Take an electron at the Fermi surface of a three-dimensional parabolic band, scattered by weak, short-range impurities. In the simplest crossed process, which visits two impurities in the order A, B, A, B, the middle momentum is forced to be $\mathbf p=\mathbf k_1+\mathbf k_2-\mathbf k$. How much weight does it have on the energy shell?

Set $k_F=1$ and hold $\mathbf k$ and $\mathbf k_1$ fixed. As $\mathbf k_2$ turns, the tip of $\mathbf p$ runs over a unit sphere centred on $\mathbf k_1-\mathbf k$; panel (a) shows a planar cut, dashed. The cut meets the middle of the shell at the tip of $\mathbf k_1$ (where $\mathbf k_2=\mathbf k$) and at the point opposite $\mathbf k$ (where $\mathbf k_2=-\mathbf k_1$). In space these two points belong to one ring.

Now average over directions. Let $D=|\mathbf k_1-\mathbf k|$. Then $D^2$ is uniform on $[0,4]$, so $D$ has density $D/2$. At fixed $D$, $s=p^2$ is uniform with density $1/4D$. The product is a constant, $1/8$, times the length of the allowed interval of $D$:

$$\rho(s)=\begin{cases}\sqrt s/4, & 0<s<1\\ (3-\sqrt s)/8, & 1<s<9\end{cases}$$

The density peaks in a kink exactly on the shell, at $\rho(1)=1/4$.

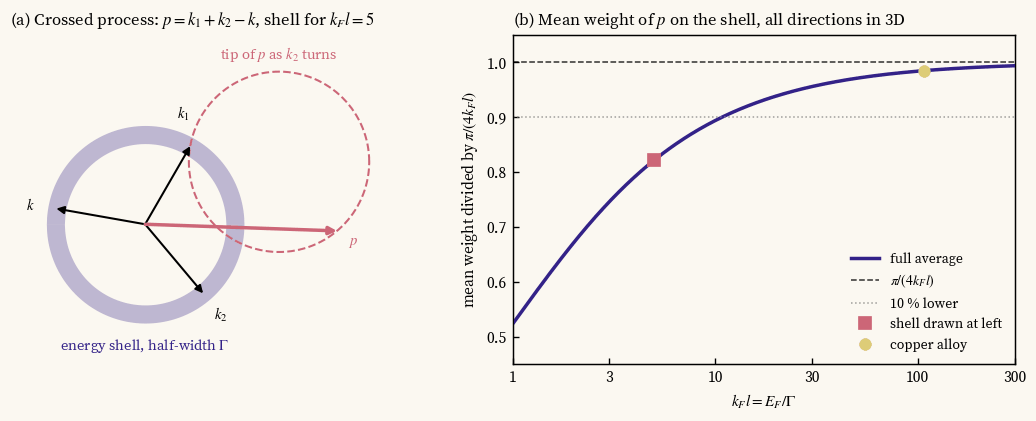

The shell weight is a Lorentzian, $g^2/[(s-1)^2+g^2]$, with $g=\Gamma/E_F=1/k_Fl$ and area $\pi g$. Freezing $\rho$ at its peak value gives $\pi/(4k_Fl)$, the dashed line in (b). Since $\rho$ is lower everywhere else, the full average must stay below that line at every $k_Fl$.

The kink also sets how slowly the curve closes the gap. At a small distance $x=|s-1|$, $\rho$ has dropped by the fraction $x/2$ inside the shell and $x/4$ outside. Against the Lorentzian tail $\propto 1/x^2$, these linear losses integrate to a logarithm. With the rest of $\rho$ included, the fractional shortfall for large $k_Fl$ is

$$\delta\simeq\frac{\tfrac34\ln(k_Fl)+\tfrac54\ln2+\tfrac34}{\pi k_Fl}.$$

Put in $k_Fl=5$ and compare the result with the gap between the salmon square and the dashed line: the expansion already holds there to reading accuracy, although the simple formula does not.

This fixes the working range of $\pi/(4k_Fl)$:

- **Within 10 %:** $k_Fl\gtrsim11$, where the curve crosses the dotted line.
- **Within 5 %:** $k_Fl\gtrsim26$.

The yellow point, a free-electron estimate for a concentrated copper alloy with a scattering time of 5 fs, lies well inside both. These limits concern the mean shell weight, which sizes the crossed process; the coefficient of the conductivity correction needs a separate calculation.